\section*{Composition profile for uniform polarisation doping with bowing}

\subsection*{Premises and statement}

A layer of $\mathrm{Al}_x\mathrm{Ga}_{1-x}\mathrm{N}$ occupies $0\le z\le L$, is unbounded and uniform in its plane, and has its polar axis along $z$. The aluminium fraction runs from $x(0)=0$ to $x(L)=x_m>0$ and stays between these values. The layer is taken to be relaxed at every depth, so that it has no piezoelectric polarisation. The $z$ component $P$ of the spontaneous polarisation is taken to depend on the local composition through
\begin{equation}
P(x)-P(0)=ax+bx^2 ,
\label{eq:law}
\end{equation}
with constants $a\neq0$ and $b$. If the same law is written with a bowing parameter $B$ as $P(x)=(1-x)P(0)+xP(1)+Bx(1-x)$, then $a=P(1)-P(0)+B$ and $b=-B$.

Polarisation doping means the bound charge density $\rho$ that the variation of $P$ produces inside the layer. Charges on the two outer faces, mobile carriers, charged defects and the polarisation induced by an electric field are not counted in $\rho$. We define
\begin{equation}
\Delta P=ax_m+bx_m^2,\qquad \beta=\frac{bx_m}{a},\qquad u=\frac{x}{x_m},\qquad s=\frac{z}{L},
\label{eq:defs}
\end{equation}
so that $\Delta P=ax_m(1+\beta)$. We require $P$ to be monotonic, with a slope $a+2bx=a(1+2\beta u)$ that does not vanish for $0\le u\le1$. Because the slope is linear in $u$, this requirement is
\begin{equation}
1+2\beta>0 .
\label{eq:mono}
\end{equation}

\textbf{Uniform charge.} Under these premises the bound charge is uniform if the composition follows
\begin{equation}
x(z)=\frac{-a+\operatorname{sgn}(a)\sqrt{a^2+4b\,(ax_m+bx_m^2)\,z/L}}{2b}\qquad(b\neq0),
\label{eq:profile}
\end{equation}
and no other twice differentiable profile makes it uniform. The square root thus carries a plus sign for $a>0$ and a minus sign for $a<0$. The charge density is
\begin{equation}
\rho_0=-\frac{\Delta P}{L}=-\frac{ax_m}{L}\,(1+\beta).
\label{eq:rho0}
\end{equation}
In reduced variables the profile reads
\begin{equation}
u(s)=\frac{\sqrt{1+4\beta(1+\beta)s}-1}{2\beta}
=\frac{2(1+\beta)s}{1+\sqrt{1+4\beta(1+\beta)s}} .
\label{eq:reduced}
\end{equation}
The last form also covers $b=0$, where it gives $u=s$.

\textbf{Linear grade.} The profile $x=x_mz/L$ gives instead a charge density that varies linearly with depth:
\begin{equation}
\rho_{\mathrm{lin}}(z)=-\frac{ax_m}{L}\,(1+2\beta s),\qquad
\frac{\rho_{\mathrm{lin}}(L)}{\rho_{\mathrm{lin}}(0)}=1+2\beta=1+\frac{2bx_m}{a}.
\label{eq:linear}
\end{equation}

\subsection*{First derivation: a differential equation for the grading rate}

The bound charge of a polarised continuum is $\rho=-\nabla\cdot\mathbf P$, which here is $-dP/dz$. Let a prime denote $d/ds$, and let $g=u'$ be the reduced grading rate. The chain rule applied to Eq.~\eqref{eq:law} gives
\begin{equation}
\rho=-(a+2bx)\frac{dx}{dz}=-\frac{ax_m}{L}\,(1+2\beta u)\,g .
\label{eq:local}
\end{equation}
For the linear grade, $u=s$ and $g=1$, and Eq.~\eqref{eq:linear} follows at once.

For uniform charge we need
\begin{equation}
(1+2\beta u)\,g=\kappa ,
\label{eq:kappa}
\end{equation}
with a constant $\kappa$ still to be found. Since $u$ goes from $0$ to $1$ over a unit interval, the mean value theorem supplies a point where $g=1$. The factor $1+2\beta u$ is positive throughout by Eq.~\eqref{eq:mono}. Hence $\kappa>0$, and therefore $g>0$ at every depth.

Differentiating Eq.~\eqref{eq:kappa} gives $(1+2\beta u)g'+2\beta g^2=0$. Replacing $1+2\beta u$ by $\kappa/g$ removes the composition and leaves an equation for the rate alone:
\begin{equation}
g'=-\frac{2\beta}{\kappa}\,g^3,\qquad\text{that is,}\qquad
\left(\frac{1}{g^2}\right)'=\frac{4\beta}{\kappa}.
\label{eq:ode}
\end{equation}
At $s=0$ we have $u=0$, so Eq.~\eqref{eq:kappa} supplies the initial value $g(0)=\kappa$. Then $g^{-2}=\kappa^{-2}+4\beta s/\kappa$, and since $g$ is positive,
\begin{equation}
g(s)=\frac{\kappa}{\sqrt{1+4\beta\kappa s}} .
\label{eq:rate}
\end{equation}
For $\beta=0$ the rate is constant and $u=s$. For $\beta\neq0$ a second integration gives
\begin{equation}
u(s)=\int_0^s\frac{\kappa\,dt}{\sqrt{1+4\beta\kappa t}}
=\frac{\sqrt{1+4\beta\kappa s}-1}{2\beta}.
\label{eq:integral}
\end{equation}
The end condition $u(1)=1$ now reads $\sqrt{1+4\beta\kappa}=1+2\beta$. Its right side is positive by Eq.~\eqref{eq:mono}, so squaring is reversible and yields the single solution
\begin{equation}
\kappa=1+\beta .
\label{eq:kvalue}
\end{equation}
With this value Eq.~\eqref{eq:local} becomes Eq.~\eqref{eq:rho0}, and Eq.~\eqref{eq:integral} becomes Eq.~\eqref{eq:reduced}. The radicand runs linearly from $1$ at $s=0$ to $(1+2\beta)^2$ at $s=1$, so it is positive across the layer. Equations~\eqref{eq:rate} and \eqref{eq:integral} satisfy Eq.~\eqref{eq:kappa} on substitution, which shows that the profile is sufficient as well as necessary.

To restore the dimensions, multiply Eq.~\eqref{eq:reduced} by $x_m$ and use $x_m/\beta=a/b$ and $a^2\beta(1+\beta)=b\,\Delta P$. Taking the factor $a$ under the square root leaves $\operatorname{sgn}(a)$ outside it, and Eq.~\eqref{eq:profile} results.

\subsection*{Second derivation: counting sheet charges in a staircase}

Replace the grade by $N+1$ homogeneous slabs with compositions $x_k=kx_m/N$, where $k=0,\dots,N$. The compositions are now fixed in advance, and the unknowns are the positions of the steps.

A uniformly polarised slab has no bound charge in its interior. It carries the sheet charge $+P$ on the face towards larger $z$ and $-P$ on the opposite face. The interface between slabs $k-1$ and $k$ therefore carries
\begin{equation}
\sigma_k=P(x_{k-1})-P(x_k)
=-\frac{ax_m}{N}\left[1+\beta\,\frac{2k-1}{N}\right],\qquad k=1,\dots,N,
\label{eq:sheet}
\end{equation}
where $k^2-(k-1)^2=2k-1$ has been used. Since $0<(2k-1)/N<2$, the bracket lies between $1$ and $1+2\beta$. It is positive by Eq.~\eqref{eq:mono}, so all the sheets have the same sign.

The first $n$ odd numbers add up to $n^2$. The first $n$ sheets thus hold the charge per unit area
\begin{equation}
Q_n=\sum_{k=1}^{n}\sigma_k=-ax_m\,(u_n+\beta u_n^2),\qquad u_n=\frac nN .
\label{eq:sum}
\end{equation}

Divide the layer into $N$ consecutive cells of thickness $d_k$, with interface $k$ in the interior of cell $k$. Call the staircase uniformly doped if the mean density $\sigma_k/d_k$ has the same value $\rho_0$ in every cell. The cells have to fill the layer, so $\rho_0L=Q_N=-ax_m(1+\beta)$, which is Eq.~\eqref{eq:rho0}. The thicknesses are then fixed:
\begin{equation}
d_k=\frac{\sigma_k}{\rho_0}=\frac{L}{N(1+\beta)}\left[1+\beta\,\frac{2k-1}{N}\right].
\label{eq:cells}
\end{equation}
They are positive and form an arithmetic progression. Cell $n$ ends at $z_n=Q_n/\rho_0$, a point inside slab $n$, where the reduced composition is $u_n$. By Eq.~\eqref{eq:sum}, every pair $(z_n/L,\,u_n)$ lies on the curve
\begin{equation}
s=\frac{u+\beta u^2}{1+\beta},
\label{eq:inverse}
\end{equation}
which does not depend on $N$. By Eq.~\eqref{eq:mono} its right side increases strictly from $0$ to $1$ on $0\le u\le1$, so it defines a continuous increasing function $u(s)$.

Two bounds control the limit of many steps. Within cell $k$, both the staircase and the curve lie between $u_{k-1}$ and $u_k$, so they differ by at most $1/N$. Likewise, the charge $Q(z)$ per unit area between $0$ and $z$ and the uniform value $\rho_0z$ both lie between $Q_{k-1}$ and $Q_k$, so
\begin{equation}
|Q(z)-\rho_0z|\le\max_k|\sigma_k|\le\frac{|a|\,x_m}{N}\,\max(1,\,1+2\beta).
\label{eq:bound}
\end{equation}
As $N\to\infty$, the staircase converges uniformly to the curve~\eqref{eq:inverse}, and the charge in any interval of depth tends to $\rho_0$ times its length.

It remains to solve for the composition. Multiplying Eq.~\eqref{eq:inverse} by $\Delta P$ gives $ax+bx^2=\Delta P\,z/L$. For $b\neq0$, multiply by $4b$ and add $a^2$:
\begin{equation}
(a+2bx)^2=a^2+4b\,\Delta P\,\frac zL .
\label{eq:square}
\end{equation}
By Eq.~\eqref{eq:mono}, $a+2bx$ has the sign of $a$ throughout the grade. This selects the root and gives Eq.~\eqref{eq:profile}. For $b=0$, Eq.~\eqref{eq:inverse} is already $u=s$.

A linear grade corresponds to equal cells of thickness $L/N$. Cell $k$ then has its centre at $s=(2k-1)/(2N)$ and the mean density $N\sigma_k/L$, which by Eq.~\eqref{eq:sheet} equals $-(ax_m/L)(1+2\beta s)$ at that centre. The ratio of the last cell to the first is
\begin{equation}
\frac{\sigma_N}{\sigma_1}=\frac{1+\beta\,(2-1/N)}{1+\beta/N}
\;\longrightarrow\;1+2\beta\qquad(N\to\infty),
\label{eq:ratioN}
\end{equation}
which completes the second proof of Eq.~\eqref{eq:linear}.

\subsection*{What each route assumes}

Both routes use the planar geometry, the absence of strain, the quadratic law~\eqref{eq:law} and the condition~\eqref{eq:mono}. Neither uses a permittivity or the value of $P(0)$.

The first route treats the polarisation as a continuous field obeying $\rho=-dP/dz$, and it takes $x(z)$ to be twice differentiable. It demands uniformity at each point. It does not assume that $x$ increases with $z$, but deduces this, and it proves uniqueness among such profiles. Condition~\eqref{eq:mono} enters by making the rate positive and the end condition solvable.

The second route assumes abrupt interfaces, compositions in increasing order, and slabs that each keep the polarisation~\eqref{eq:law} however thin they are. It demands uniformity of the cell averages and takes no derivative of the profile. It proves convergence, with the bound~\eqref{eq:bound} for a finite number of steps. Condition~\eqref{eq:mono} enters by making every cell thickness positive for every $N$ and by selecting the root.

If $1+2\beta<0$, no continuous profile gives uniform charge. In that case $P(x)$ has an extremum at $x=-a/(2b)$, strictly between $0$ and $x_m$, and a continuous profile has to pass through this composition. The polarisation there lies outside the range spanned by its two end values, whereas uniform charge requires $P$ to be linear in $z$. At the boundary $1+2\beta=0$, Eq.~\eqref{eq:reduced} becomes $u=1-\sqrt{1-s}$, whose grading rate diverges at $z=L$.

\subsection*{Shape of the profile and a model grade}

Reversing the polar axis changes the signs of $a$ and $b$ together. This reverses $\rho_0$ and leaves $\beta$, and hence the profile, unchanged. From Eq.~\eqref{eq:inverse}, the departure from a linear grade is
\begin{equation}
u-s=\frac{\beta}{1+\beta}\,u(1-u).
\label{eq:departure}
\end{equation}
The profile therefore lies above the straight line for $\beta>0$ and below it for $\beta<0$. The departure is largest in magnitude at $u=1/2$, where its value and position are
\begin{equation}
\delta x=\frac{\beta x_m}{4(1+\beta)},\qquad z_*=\frac{2+\beta}{4(1+\beta)}\,L .
\label{eq:peak}
\end{equation}

Consider a model of a relaxed AlGaN grade with the assumed coefficients $a=-0.04\ \mathrm{C/m^2}$ and $b=-0.02\ \mathrm{C/m^2}$, graded to $x_m=0.6$ over $L=100$ nm. Then $\beta=0.300$ and $\Delta P=-0.0312\ \mathrm{C/m^2}$, and Eq.~\eqref{eq:profile} applies with the minus sign. The model's uniform bound charge is positive, with $\rho_0/e=1.95 \times 10^{18}\ \mathrm{cm^{-3}}$, where $e$ is the elementary charge. Under a linear grade, $\rho_{\mathrm{lin}}/e$ rises from $1.50 \times 10^{18}\ \mathrm{cm^{-3}}$ to $2.40 \times 10^{18}\ \mathrm{cm^{-3}}$, an end-to-end ratio of $1.60$.

\begin{center}
\begin{tabular}{cccc}
\hline
$z/L$ & $x$, uniform charge & $x$, linear grade & $\rho_{\mathrm{lin}}/\rho_0$ \\
\hline
$0$ & $0$ & $0$ & $0.769$ \\
$1/4$ & $0.179$ & $0.150$ & $0.885$ \\
$1/2$ & $0.334$ & $0.300$ & $1.000$ \\
$3/4$ & $0.473$ & $0.450$ & $1.115$ \\
$1$ & $0.600$ & $0.600$ & $1.231$ \\
\hline
\end{tabular}
\end{center}

The uniform-charge profile of the model exceeds the linear one by at most $\delta x=0.0346$, reached at $z_*=44.2$ nm. For a staircase of $N=10$ steps with the same mean charge density in every cell, Eq.~\eqref{eq:cells} gives thicknesses that increase from $7.92$ nm at the GaN end to $12.1$ nm at the aluminium-rich end.

Compared with the linear grade $u=s$, the uniform-charge profile of Eq.~\eqref{eq:reduced} lies slightly higher for the model's $\beta=0.300$, markedly higher for $\beta=2$, and lower in the limiting case $\beta=-1/2$, where the grading rate diverges at $z=L$. In the reduced variables of the plot the shape depends on $\beta$ alone, and each bowed curve departs most from the straight line where it crosses $u=1/2$.

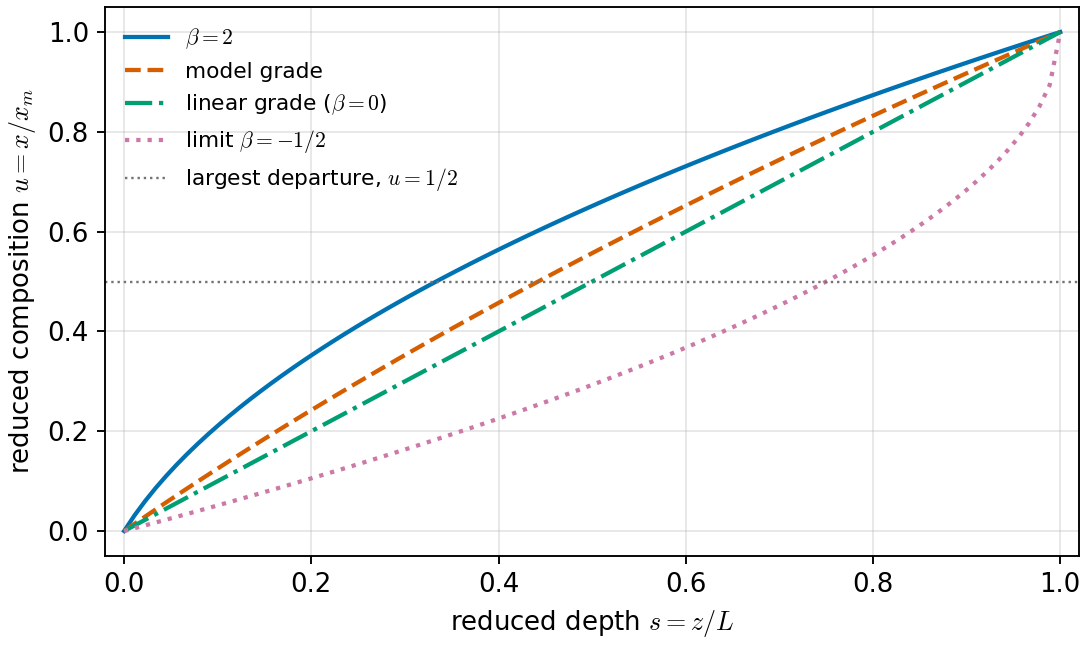

